# Strain gradient from inclined edge dislocations in nitride films

An edge dislocation that threads a c-plane nitride film at an angle to the growth axis has a component of its line in the growth plane. That component acts as a misfit dislocation spread over the film thickness, so the strain changes with height. This page derives the change for threads of areal density $\rho$ and Burgers vector length $b$, all inclined by an angle $\alpha$. If each thread leans perpendicular to its Burgers vector and towards its own extra half-plane, and the symmetry-equivalent directions are equally populated, the plastic strain is equibiaxial. It equals $\tfrac12 b\rho h\tan\alpha$ at the top of a film of thickness $h$, and its thickness average is $\tfrac14 b\rho h\tan\alpha$.

## 1. Conventions and premises

### Axes and signs

The $z$ axis, with unit vector $\hat{\mathbf z}$, points along the growth direction, which is the $c$ axis of the crystal, and is called vertical. The $x$ axis lies along a $\langle 11\bar20\rangle$ direction, and $(x,y,z)$ is right-handed. The film occupies $0\le z\le h$, where $z=0$ is the plane at which the inclination begins. Tensile strain and stress are positive.

The elastic distortion $\beta_{ij}$ is the local derivative of the elastic displacement component $i$ along the direction $j$. Its symmetric part is the elastic strain and its antisymmetric part is the lattice rotation. Angle brackets denote an average over horizontal position at fixed height. The dyadic product is defined by $(\mathbf a\otimes\mathbf c)\cdot\mathbf e=\mathbf a\,(\mathbf c\cdot\mathbf e)$.

Each thread has a unit tangent $\mathbf t$, oriented upwards. Its Burgers vector $\mathbf b$ is defined by the circuit relation

$$
\oint_C \boldsymbol\beta\cdot d\mathbf l=\sum_{\text{lines}}\operatorname{sgn}(\mathbf t\cdot\mathbf n)\,\mathbf b . \tag{1}
$$

The closed circuit $C$ runs in the right-handed sense about the normal $\mathbf n$ of a surface that it bounds, and the sum covers the lines that pierce this surface. With this convention the extra half-plane of an edge dislocation lies on the side to which $\mathbf t\times\mathbf b$ points, as Section 7 confirms.

### Premises

**P1. Medium.** The film is a linear elastic crystal of hexagonal symmetry, and all distortions are small. Composition and temperature are uniform, so the stress-free lattice is the same at every height.

**P2. Burgers vectors.** The threads form six families, $k=0,\dots,5$, with the basal Burgers vectors $\tfrac13\langle11\bar20\rangle$:

$$
\mathbf b_k=b\,\hat{\mathbf b}_k,\qquad \hat{\mathbf b}_k=(\cos\theta_k,\ \sin\theta_k,\ 0),\qquad \theta_k=\frac{k\pi}{3}. \tag{2}
$$

**P3. Lines.** The threads are straight, with tangents

$$
\mathbf t_k=\sin\alpha\;\mathbf m_k+\cos\alpha\;\hat{\mathbf z},\qquad 0\le\alpha<\frac{\pi}{2}, \tag{3}
$$

where $\mathbf m_k$ is a horizontal unit vector. They do not react with one another, they do not move once buried, and the film contains no other dislocations.

**P4. Populations.** The density $\rho_k$ is the number of threads of family $k$ that cross unit area of a horizontal plane. By P3 it is independent of height. The families are equally populated, $\rho_k=\rho/6$.

**P5. Direction of inclination.** Each thread leans along

$$
\mathbf m_k=\hat{\mathbf z}\times\hat{\mathbf b}_k . \tag{4}
$$

This is a $\langle1\bar100\rangle$ direction perpendicular to the Burgers vector. It follows that $\mathbf t_k\cdot\mathbf b_k=0$, so the inclined line is a pure edge dislocation.

**P6. Boundaries.** The film is laterally unbounded and is held flat by a thick substrate. The threads are distributed uniformly in the statistical sense, so averaged fields depend on $z$ and not on $x$ or $y$. At $z=0$ the mean in-plane distortion is an equibiaxial strain $\varepsilon_0$ that does not change during growth. The top surface is free of traction.

Premises P4 and P6 are compatible. For a horizontal circuit, the left side of (1) averages to zero when the mean distortion is independent of $x$ and $y$. The right side is the enclosed area times $\sum_k\rho_k\mathbf b_k$, which vanishes because $\mathbf b_{k+3}=-\mathbf b_k$.

### Definition of the plastic strain

The quantity to be found is the $2\times2$ in-plane tensor

$$
\mathbf P(z)=\big[\langle\boldsymbol\beta(z)\rangle-\langle\boldsymbol\beta(0)\rangle\big]_{\text{in-plane}} . \tag{5}
$$

The substrate fixes the lateral size of every layer of the film. A rise in elastic strain with height therefore corresponds to an equal permanent shrinkage of the stress-free size of the layer. We call the symmetric part of $\mathbf P$ the plastic strain and **count it positive when it adds tension**, that is, when it relieves compression. With this sign it is the negative of the stress-free strain (eigenstrain) of the layer at $z$ relative to the layer at $z=0$.

## 2. Counting the threads that cross a vertical rectangle

Choose any horizontal unit vector $\mathbf e$. Erect a vertical rectangle whose base, of length $L$, runs along $\mathbf e$ in the plane $z=0$, and whose upper side lies at height $z\le h$. Take its normal to be

$$
\mathbf n=\mathbf e\times\hat{\mathbf z}.
$$

By (3), a thread of family $k$ that rises from the base plane to height $z$ moves horizontally by $\ell\,\mathbf m_k$, where

$$
\ell=z\tan\alpha .
$$

The thread pierces the rectangle if this horizontal run crosses the base line. Its foot at $z=0$ must then lie in the parallelogram spanned by the base $L\mathbf e$ and the vector $-\ell\,\mathbf m_k$. The parallelogram has base $L$ and width $\ell\,|\mathbf m_k\cdot\mathbf n|$, so on average it contains $\rho_kL\ell\,|\mathbf m_k\cdot\mathbf n|$ feet.

Each of these straight threads pierces the rectangle once. Since $\hat{\mathbf z}\cdot\mathbf n=0$, the sign of $\mathbf t_k\cdot\mathbf n$ required in (1) is the sign of $\mathbf m_k\cdot\mathbf n$. Attaching this sign removes the absolute value, and the mean signed number of crossings is

$$
N_k=\rho_k\,L\,z\tan\alpha\;(\mathbf m_k\cdot\mathbf n). \tag{6}
$$

The factor $\tan\alpha$ goes with the definition of $\rho$ as a count per horizontal area. The line length per unit volume is $\rho/\cos\alpha$, and multiplying it by the horizontal component $\sin\alpha$ of the tangent gives the same combination $\rho\tan\alpha$.

## 3. The Burgers circuit around the rectangle

The right-handed circuit about $\mathbf n$ runs along $+\mathbf e$ at the base, up one side, along $-\mathbf e$ at height $z$, and down the other side. Apply (1) to it and average over all horizontal positions of the rectangle.

By P6 the two vertical legs sample the same mean distortion. They are traversed in opposite directions, so their contributions cancel. The base contributes $L\langle\boldsymbol\beta(0)\rangle\cdot\mathbf e$ and the upper side contributes $-L\langle\boldsymbol\beta(z)\rangle\cdot\mathbf e$. With the definition (5), the in-plane components of (1) become

$$
-L\,\mathbf P(z)\cdot\mathbf e=\sum_kN_k\,\mathbf b_k . \tag{7}
$$

Insert (6) and use the cyclic property of the triple product,

$$
\mathbf m_k\cdot(\mathbf e\times\hat{\mathbf z})=\mathbf e\cdot(\hat{\mathbf z}\times\mathbf m_k)=-\,(\mathbf m_k\times\hat{\mathbf z})\cdot\mathbf e .
$$

The length $L$ and the two minus signs cancel, which leaves

$$
\mathbf P(z)\cdot\mathbf e=z\tan\alpha\sum_k\rho_k\,\mathbf b_k\,\big[(\mathbf m_k\times\hat{\mathbf z})\cdot\mathbf e\big].
$$

This holds for every horizontal $\mathbf e$, so the tensors on the two sides are equal:

$$
\boxed{\ \mathbf P(z)=z\tan\alpha\sum_k\rho_k\;\mathbf b_k\otimes(\mathbf m_k\times\hat{\mathbf z})\ } \tag{8}
$$

Equation (8) has three consequences.

- Upright threads, with $\alpha=0$, produce no change of the mean in-plane strain with height.
- No elastic constant enters, so the result holds for any elastic anisotropy allowed by P1.
- The thickness $h$ does not enter. A layer keeps the mean in-plane strain that it had when it was the surface, however much material is grown above it.

## 4. Summing over the six families

For the direction (4),

$$
\mathbf m_k\times\hat{\mathbf z}=(\hat{\mathbf z}\times\hat{\mathbf b}_k)\times\hat{\mathbf z}=\hat{\mathbf b}_k ,
$$

because $\hat{\mathbf b}_k$ is perpendicular to $\hat{\mathbf z}$. The contribution of family $k$ to (8) is therefore

$$
\mathbf P_k(z)=b\rho_k\,z\tan\alpha\;\hat{\mathbf b}_k\otimes\hat{\mathbf b}_k . \tag{9}
$$

This is a uniaxial tensile strain along the Burgers vector. Families $k$ and $k+3$ have opposite Burgers vectors and lean in opposite directions. The two sign changes cancel in the dyad, so their strains add although their Burgers vectors sum to zero.

With (2) and the double-angle formulas, the dyad is

$$
\hat{\mathbf b}_k\otimes\hat{\mathbf b}_k=
\begin{pmatrix}\cos^2\theta_k&\sin\theta_k\cos\theta_k\\ \sin\theta_k\cos\theta_k&\sin^2\theta_k\end{pmatrix}
=\frac12\,\mathbf I+\frac12\begin{pmatrix}\cos2\theta_k&\sin2\theta_k\\ \sin2\theta_k&-\cos2\theta_k\end{pmatrix},
$$

where $\mathbf I$ is the $2\times2$ unit tensor. The sums of $\cos2\theta_k$ and $\sin2\theta_k$ are the real and imaginary parts of a geometric series with ratio $q=e^{2\pi i/3}$:

$$
\sum_{k=0}^{5}e^{2i\theta_k}=\frac{1-q^6}{1-q}=0 .
$$

The traceless parts thus cancel, and the six isotropic parts give

$$
\sum_{k=0}^{5}\hat{\mathbf b}_k\otimes\hat{\mathbf b}_k=3\,\mathbf I . \tag{10}
$$

Summing (9) with $\rho_k=\rho/6$ yields

$$
\mathbf P(z)=\varepsilon_{\rm pl}(z)\,\mathbf I,\qquad \varepsilon_{\rm pl}(z)=\tfrac12\,b\rho\,z\tan\alpha . \tag{11}
$$

The tensor is a multiple of $\mathbf I$. The plastic strain is therefore equibiaxial, with no in-plane shear and no lattice rotation about the growth axis.

## 5. Gradient, top value and thickness average

By (5) and (11), the mean in-plane elastic strain is linear in height:

$$
\varepsilon(z)=\varepsilon_0+\Gamma z,\qquad \boxed{\ \Gamma=\tfrac12\,b\rho\tan\alpha\ } \tag{12}
$$

Setting $z=h$ in (11) gives the plastic strain at the top of the film,

$$
\boxed{\ \varepsilon_{\rm pl}^{\rm top}=\Gamma h=\tfrac12\,b\rho h\tan\alpha\ } \tag{13}
$$

and integrating over the thickness gives its average,

$$
\boxed{\ \bar\varepsilon_{\rm pl}=\frac1h\int_0^h\Gamma z\,dz=\frac{\Gamma h}{2}=\tfrac14\,b\rho h\tan\alpha\ } \tag{14}
$$

These results hold under P1 to P6.

The two factors of $\tfrac12$ have separate origins. The horizontal projections of the threads have a total length $\Lambda=\rho h\tan\alpha$ per unit film area, and (13) reads $\varepsilon_{\rm pl}^{\rm top}=b\Lambda/2$. This first factor comes from (10): each projection strains the film along one direction, and the total is shared equally between two in-plane axes.

The second factor comes from the distribution over height. A line element at height $z'$ is enclosed by the circuits that reach above $z'$, so it strains the fraction $1-z'/h$ of the film. The elements are spread uniformly in $z'$, and the mean of this fraction is $\tfrac12$.

## 6. The role of the direction of inclination

Equation (8) was obtained without P5, so it also shows what that premise contributes. Turn every $\mathbf m_k$ about the growth axis by a common angle $\psi$ away from the direction (4):

$$
\mathbf m_k=\cos\psi\;\hat{\mathbf z}\times\hat{\mathbf b}_k-\sin\psi\;\hat{\mathbf b}_k,
\qquad
\mathbf m_k\times\hat{\mathbf z}=\cos\psi\;\hat{\mathbf b}_k+\sin\psi\;\hat{\mathbf z}\times\hat{\mathbf b}_k .
$$

The in-plane components of $\hat{\mathbf z}\times\hat{\mathbf b}_k$ are $(-\sin\theta_k,\cos\theta_k)$. The trigonometric sums of Section 4 then give

$$
\sum_{k=0}^{5}\hat{\mathbf b}_k\otimes(\hat{\mathbf z}\times\hat{\mathbf b}_k)=3\,\mathbf J,\qquad \mathbf J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},
$$

and (8) becomes

$$
\mathbf P(z)=\Gamma z\,\big(\cos\psi\;\mathbf I+\sin\psi\;\mathbf J\big). \tag{15}
$$

Since $\mathbf J$ is antisymmetric, the second term is a lattice rotation about the growth axis, and the plastic strain is $\Gamma z\cos\psi$.

- For $\psi=0$ the film becomes more tensile with height, as in (12).
- For $\psi=\pi$ the lines are again pure edge, and the film becomes more compressive at the same rate.
- For $\psi=\pm\pi/2$ each thread leans within the glide plane of the upright line, spanned by $\hat{\mathbf z}$ and $\mathbf b_k$. The lattice twists with height and the plastic strain is zero.

An equal mixture of $\psi=0$ and $\psi=\pi$ gives no plastic strain, but these two configurations are not related by a symmetry of the crystal. To see this, write

$$
\cos\psi=\hat{\mathbf z}\cdot(\hat{\mathbf b}_k\times\mathbf m_k),\qquad \sin\psi=-\,\hat{\mathbf b}_k\cdot\mathbf m_k .
$$

The wurtzite point group consists of rotations about $\hat{\mathbf z}$ and vertical mirrors. A rotation leaves both products unchanged. A mirror $\mathbf S$ reverses the handedness of the circuit in (1), so it takes the pair $(\mathbf b,\mathbf m)$ to $(-\mathbf S\mathbf b,\mathbf S\mathbf m)$. This preserves the first product and reverses the second, turning $\psi$ into $-\psi$.

Equal population of symmetry-equivalent configurations therefore cancels the rotation in (15) and preserves the strain. The choice $\psi=0$ in P5 is a premise independent of the equal populations in P4.

## 7. Two checks of the factor and the sign

### The field of a single edge dislocation

Take a straight edge dislocation in an infinite isotropic medium of Poisson ratio $\nu$, with $\mathbf t$ along $+y$ and $\mathbf b$ along $+x$. At a height $s$ above the line, the Volterra solution gives

$$
\beta_{xx}=\frac{b}{2\pi}\left[\frac{s}{x^2+s^2}+\frac{s\,(x^2-s^2)}{2(1-\nu)\,(x^2+s^2)^2}\right]. \tag{16}
$$

The first term in the bracket integrates over $x$ to $\pi\operatorname{sgn}s$. The second is proportional to the $x$ derivative of $xs/(x^2+s^2)$, which vanishes at both infinities, so it integrates to zero. Hence

$$
\int_{-\infty}^{\infty}\beta_{xx}\,dx=\frac b2\operatorname{sgn}s . \tag{17}
$$

The compressed side, which holds the extra half-plane, lies below the line. This is the direction of $\mathbf t\times\mathbf b$, as stated in Section 1.

By (17), a row of such lines with spacing $D$ raises the mean strain by $b/D$ from below the row to above it. Here $1/D$ is the line length per unit area. Family $k=0$ has its Burgers vector along $+x$ and leans along $+y$, and within a slab $dz$ its horizontal projections have length $\rho_0\tan\alpha\,dz$ per unit area. The strain step across the slab is then $b\rho_0\tan\alpha\,dz$, which agrees with (9) in size and sign.

### The missing area

For an upright thread, $\mathbf t\times\mathbf b$ points along $\hat{\mathbf z}\times\hat{\mathbf b}_k$. The direction (4) thus carries the line into its own extra half-plane, which becomes shorter in each successive layer. At height $z$ the half-plane, a sheet of thickness $b$, has receded by $z\tan\alpha$. Each thread has removed an area $bz\tan\alpha$ from that layer.

The fraction of area removed by all threads is $b\rho z\tan\alpha$. The layer still has to cover the substrate, so its elastic areal strain $\varepsilon_{xx}+\varepsilon_{yy}$ rises by this amount. Sixfold symmetry assigns half to each axis, which reproduces (11).

## 8. Stress and wafer curvature

### Stress in the film

Averaged over a horizontal plane, mechanical equilibrium reduces to $d\langle\sigma_{iz}\rangle/dz=0$. The top surface is free of traction, so $\langle\sigma_{iz}\rangle=0$ at every height. For an equibiaxial strain $\varepsilon$, Hooke's law for the hexagonal crystal gives the mean stresses

$$
\sigma_{zz}=2C_{13}\,\varepsilon+C_{33}\,\varepsilon_{zz}=0,\qquad
\sigma_{xx}=\sigma_{yy}=(C_{11}+C_{12})\,\varepsilon+C_{13}\,\varepsilon_{zz}.
$$

The first equation gives $\varepsilon_{zz}=-2C_{13}\varepsilon/C_{33}$. Substituting it in the second gives the in-plane stress

$$
\sigma(z)=M\,(\varepsilon_0+\Gamma z),\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} . \tag{18}
$$

The force that the film carries per unit width is

$$
F(h)=\int_0^h\sigma\,dz=M\left(\varepsilon_0h+\tfrac12\Gamma h^2\right). \tag{19}
$$

Thus $F/h=M(\varepsilon_0+\bar\varepsilon_{\rm pl})$ contains the thickness average (14), while $dF/dh=M(\varepsilon_0+\varepsilon_{\rm pl}^{\rm top})$ contains the top value (13).

For a film that starts in compression, $\varepsilon_0<0$, the surface stress passes through zero at the thickness

$$
h_1=\frac{|\varepsilon_0|}{\Gamma}=\frac{2|\varepsilon_0|}{b\rho\tan\alpha}. \tag{20}
$$

At this thickness $F$ has its minimum, and it returns to zero at $2h_1$. Because P3 keeps the inclination fixed, the material grown above $h_1$ is in tension.

### Curvature

Now let the substrate be a free plate of thickness $H$ and biaxial modulus $M_s$, with small deflections. We work to first order in $h/H$ and $Mh/(M_sH)$, so the force (19) of the flat film acts as a load on the top face of the plate. Any layers between the substrate and $z=0$ are taken to be thin and to carry a constant force, and the curvature $\kappa$ is counted from its value at $h=0$. It is positive when the film side is concave.

At a height $\zeta$ above its midplane the plate has the strain $\varepsilon_m-\kappa\zeta$, where $\varepsilon_m$ is the midplane strain. The total force and the total moment about the midplane vanish:

$$
M_sH\,\varepsilon_m+F=0,\qquad -\frac{M_s\kappa H^3}{12}+\frac{FH}{2}=0 .
$$

The moment balance gives Stoney's relation, and (19) and (12) give its second derivative:

$$
\kappa=\frac{6F}{M_sH^2},\qquad
\frac{d^2\kappa}{dh^2}=\frac{6M\Gamma}{M_sH^2}=\frac{3Mb\rho\tan\alpha}{M_sH^2}. \tag{21}
$$

The curvature is a parabola in the thickness. Its second derivative determines the product $\rho\tan\alpha$ independently of $\varepsilon_0$, once $b$, $H$ and the moduli are known.

The two balances also give the strain of the top face of the plate, $\varepsilon_m-\kappa H/2=-4F/(M_sH)$. This displacement of the base strain, which P6 omits, is a fraction $4Mh/(M_sH)$ of the thickness-averaged elastic strain of the film in magnitude.

For c-plane sapphire, $M_s$ has the same form as $M$ in (18). The additional trigonal constant $C_{14}$ multiplies $\varepsilon_{xx}-\varepsilon_{yy}$ and shear strains, all of which vanish here.

## 9. Numerical illustration: Si-doped GaN on sapphire

Consider a Si-doped GaN film of thickness $h$ = 2 µm with an edge-thread density $\rho$ = 10⁹ cm⁻², on a c-plane sapphire wafer of thickness $H$ = 430 µm.

The following are assumed parameters of the model, and the results below are those of the model:

- Burgers vector length $b$ = 0.32 nm;
- inclination $\alpha$ = 15°, which represents the effect of the doping;
- starting strain $\varepsilon_0$ = -6 × 10⁻⁴;
- film stiffnesses $C_{12}$ = 140 GPa and $C_{13}$ = 100 GPa.

The other GaN stiffnesses are the compiled values $C_{11}$ = 390 GPa and $C_{33}$ = 398 GPa (Oses 2018). For sapphire the compiled values are $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa and $C_{33}$ = 500.9 GPa (Oses 2018). Equation (18) gives $M$ = 480 GPa and $M_s$ = 606 GPa.

Each thread runs horizontally by $h\tan\alpha$ = 536 nm on its way through the film. The projected line length per unit area is $\Lambda$ = 5.36 µm⁻¹. By (12) the strain gradient is $\Gamma$ = 4.29 × 10⁻⁴ µm⁻¹, and the stress gradient is $M\Gamma$ = 206 MPa/µm. Equations (13), (14) and (18) then give:

| Position | Plastic strain | Elastic strain | Stress (MPa) |
|---|---|---|---|
| Base, $z=0$ | 0 | -6 × 10⁻⁴ | −288 |
| Thickness average | 4.29 × 10⁻⁴ | −1.71 × 10⁻⁴ | −82.2 |
| Top, $z=h$ | 8.57 × 10⁻⁴ | 2.57 × 10⁻⁴ | 124 |

The film force is $F$ = −164 N/m, and (21) gives the curvature $\kappa$ = −0.00879 m⁻¹. The ratio $4Mh/(M_sH)$ that measures the yielding of the substrate is 0.015.

By (20) the surface stress changes sign at $h_1$ = 1.40 µm, and the film force would return to zero at $2h_1$ = 2.80 µm. The chosen thickness lies between these two values. The model film is therefore compressive on average and bends the wafer convex on the film side, while its uppermost 0.60 µm is in tension.

A minimum in the curvature marks the thickness at which the surface stress changes sign, and it comes earlier the more the threads lean. The figure shows $\kappa$ from (21) against $h$ for upright threads and three inclinations, with $\rho$ = 10⁹ cm⁻², $\varepsilon_0$ = -6 × 10⁻⁴ and $H$ = 430 µm held fixed. Upright threads give a straight line, whereas for $\alpha$ = 15° the parabola turns at $h_1$ = 1.40 µm and crosses zero at $2h_1$ = 2.80 µm, beyond which the film side is concave.

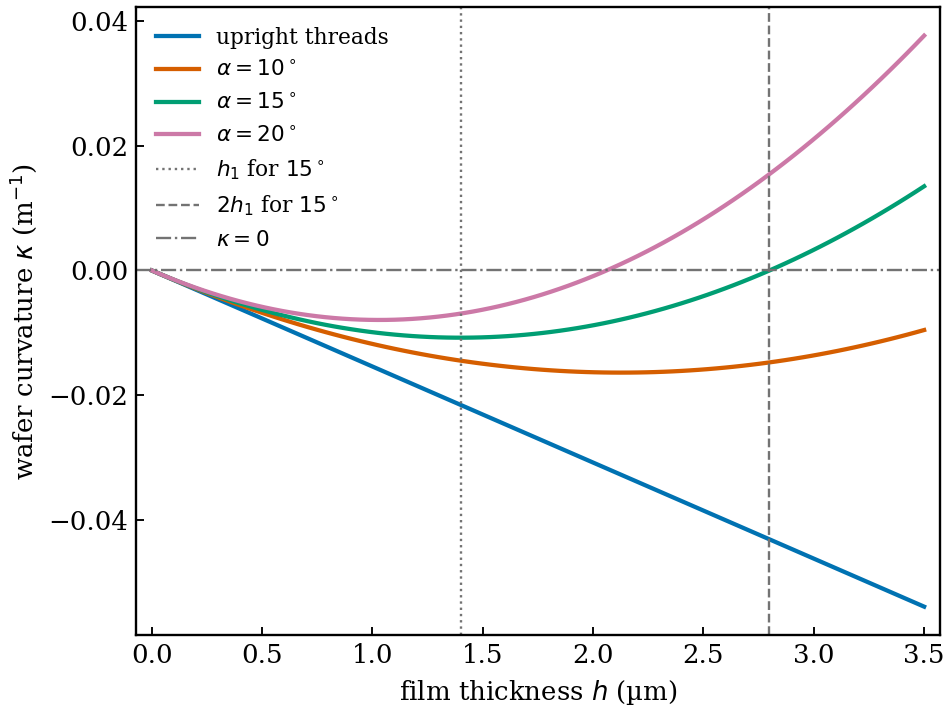

